# Thickness gradient of a film from its TE effective indices

## Problem

A lithium niobate-on-silica wafer is modelled as a lossless, non-magnetic, isotropic film of uniform index $n_1$ and thickness $h(x)=h_0+gx$, where $x$ is the position along a diameter, measured from the centre. The substrate and cover are semi-infinite, with assumed indices $n_s$ = 1.44 and $n_c$ = 1.00. Each point is treated as a uniform slab of the local thickness. All results belong to this model.

The effective indices $N\equiv n_{\rm eff}$ below, at the vacuum wavelength $\lambda$ = 1550 nm, were made for the exercise and rounded as data are. Their errors are independent, with standard deviation $\sigma$ = 0.0001, rounding included. The distance $L$ is 40 mm.

| Reading | Position | Mode | $N$ |
|---|---|---|---|
| A | $-L$ | TE₀ | 1.9890 |
| B | $0$ | TE₀ | 1.9939 |
| C | $+L$ | TE₀ | 1.9985 |
| D | $0$ | TE₁ | 1.5497 |

1. Derive the sensitivity of $N$ to $h$ and $n_1$.
2. Infer $n_1$, $h_0$ and $g$.
3. Propagate the errors to first order, taking $\lambda$, $L$, $n_s$ and $n_c$ as fixed, and test the linear profile.
4. Find the effect of a common offset $b$ = 0.001 in all four readings.

## Solution

### 1. Sensitivities

With $k_0=2\pi/\lambda$ and $n_c<n_s<N<n_1$, define

$$\kappa=k_0\sqrt{n_1^2-N^2},\qquad \gamma_i=k_0\sqrt{N^2-n_i^2}\quad(i=s,c).$$

Along the normal $z$, the TE field is proportional to $\cos(\kappa z-\varphi_s)$ in the film, $0<z<h$, and decays outside with the constants $\gamma_s$ and $\gamma_c$. Continuity of the field and its derivative at both faces gives, for mode order $m$,

$$\Phi\equiv\kappa h-\varphi_s-\varphi_c=m\pi,\qquad \varphi_i=\arctan\frac{\gamma_i}{\kappa}.\tag{1}$$

From $\partial\kappa/\partial N=-k_0^2N/\kappa$ and $\partial\gamma_i/\partial N=k_0^2N/\gamma_i$ follows $\partial\varphi_i/\partial N=k_0^2N/(\kappa\gamma_i)$. Together with $\partial\kappa/\partial n_1=k_0^2n_1/\kappa$, this gives

$$\frac{\partial\Phi}{\partial h}=\kappa,\qquad \frac{\partial\Phi}{\partial N}=-\frac{k_0^2N}{\kappa}h_{\rm eff},\qquad \frac{\partial\Phi}{\partial n_1}=\frac{k_0^2n_1}{\kappa}\ell,$$

where

$$h_{\rm eff}=h+\frac1{\gamma_s}+\frac1{\gamma_c},\qquad \ell=h+\sum_{i=s,c}\frac{\gamma_i}{\kappa^2+\gamma_i^2}.$$

Along one mode $d\Phi=0$. At fixed wavelength and material indices, therefore,

$$\boxed{S\equiv\frac{dn_{\rm eff}}{dh}=\frac{n_1^2-n_{\rm eff}^2}{n_{\rm eff}\,h_{\rm eff}}}\tag{2}$$

If $n_1$ varies too,

$$\delta h=\frac{\delta N}{S}-R\,\delta n_1,\qquad R=\frac{n_1\ell}{n_1^2-N^2}.\tag{3}$$

### 2. Inversion

Equation (1) gives the thickness explicitly:

$$h=H_m(N,n_1)=\frac{m\pi+\varphi_s+\varphi_c}{\kappa}.$$

Readings B and D share one thickness, so $n_1$ is a zero of

$$f(n_1)=H_0(N_B,n_1)-H_1(N_D,n_1).$$

A zero exists: $f\to+\infty$ as $n_1$ approaches $N_B$ from above, while $f<0$ for large $n_1$, where the phases $\varphi_i$ tend to zero.

The zero is unique. At any zero, mode B has the larger $\gamma_i$, and $\kappa^2+\gamma_i^2=k_0^2(n_1^2-n_i^2)$ is the same for both modes. Hence $\ell_B>\ell_D$ and, since $N_B>N_D$, also $R_B>R_D$. By (3), $f'=-(R_B-R_D)<0$ at every zero, which excludes a second one.

A single crossing of the curves $H_0(N_B,n_1)$ and $H_1(N_D,n_1)$ fixes both the film index and the thickness at the centre. They are plotted against a trial value of $n_1$ for $N_B$ = 1.9939 and $N_D$ = 1.5497, with $\lambda$, $n_s$ and $n_c$ held fixed. Both fall as $n_1$ rises, but the TE₀ curve is the steeper, the slopes at the crossing being $-R_B$ and $-R_D$.

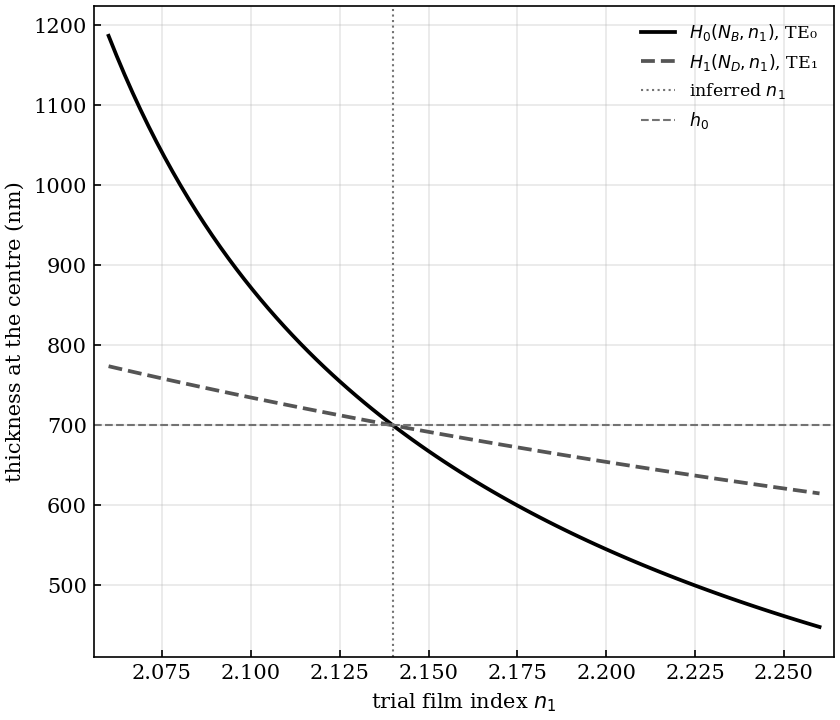

Numerical solution gives $n_1$ = 2.13999, and with it:

| Reading | $h$ (nm) | $h_{\rm eff}$ (nm) | $S$ (nm⁻¹) | $R$ (nm) |
|---|---|---|---|---|
| A | 683.90 | 1007 | 3.11 × 10⁻⁴ | 3218 |
| B | 700.03 | 1022 | 2.96 × 10⁻⁴ | 3383 |
| C | 715.92 | 1037 | 2.83 × 10⁻⁴ | 3551 |
| D | 700.03 | 1339 | 0.00105 | 823.4 |

We take $h_0=h_B$ and $g=(h_C-h_A)/(2L)$, which is 0.400 nm/mm. As a check, (2) applied at the centre gives $g\approx(N_C-N_A)/(2LS_B)$ = 0.401 nm/mm.

### 3. Error propagation

Let $e_j=\delta N_j/S_j$ for reading $j$. Writing (3) for B and D with the same $\delta h_0$, and then for A and C, gives

$$\delta n_1=\frac{e_B-e_D}{R_B-R_D},\qquad \delta h_0=\frac{R_Be_D-R_De_B}{R_B-R_D},\qquad \delta g=\frac{e_C-e_A-(R_C-R_A)\,\delta n_1}{2L}.\tag{4}$$

The error $\delta n_1$ comes from B and D, so it is independent of $e_A$ and $e_C$. Adding variances,

$$\sigma_{n_1}=\frac{\sigma\sqrt{S_B^{-2}+S_D^{-2}}}{R_B-R_D},\qquad \sigma_{h_0}=\frac{\sigma\sqrt{(R_D/S_B)^2+(R_B/S_D)^2}}{R_B-R_D},$$

$$\sigma_g^2=\frac{\sigma^2(S_A^{-2}+S_C^{-2})+(R_C-R_A)^2\sigma_{n_1}^2}{4L^2}.$$

The inferred parameters, with one standard deviation, are:

- $n_1$ = 2.13999 ± 0.00014
- $h_0$ = (700.03 ± 0.17) nm
- $g$ = (0.400 ± 0.006) nm/mm

The film index contributes 0.90 % of the variance of $g$, because its error shifts both outer thicknesses in the same direction and enters through the difference $R_C-R_A$.

Four readings and three parameters leave one test: $r=(h_A+h_C)/2-h_B$ vanishes for a linear profile. From (3) and (4),

$$\delta r=\frac{e_A+e_C}{2}-(1+q)e_B+q\,e_D,\qquad q=\frac{(R_A+R_C)/2-R_B}{R_B-R_D},$$

so that

$$\sigma_r^2=\sigma^2\left[\frac{S_A^{-2}+S_C^{-2}}{4}+\frac{(1+q)^2}{S_B^2}+\frac{q^2}{S_D^2}\right].$$

The data give $r$ = -0.12 nm with $\sigma_r$ = 0.41 nm. Since $|r|<\sigma_r$, they are consistent with a linear profile.

### 4. Common offset

Setting $e_j=b/S_j$ in (4) gives $\delta n_1$ = 9.5 × 10⁻⁴ and $\delta h_0$ = 0.17 nm. The two terms in the numerator of $\delta g$ nearly cancel: $e_C-e_A$ = 0.324 nm, while $(R_C-R_A)\,\delta n_1$ = 0.315 nm. What remains is $\delta g$ = 1.2 × 10⁻⁴ nm/mm. The offset thus moves the inferred film index by more than five standard deviations, but the gradient by less than a tenth of one.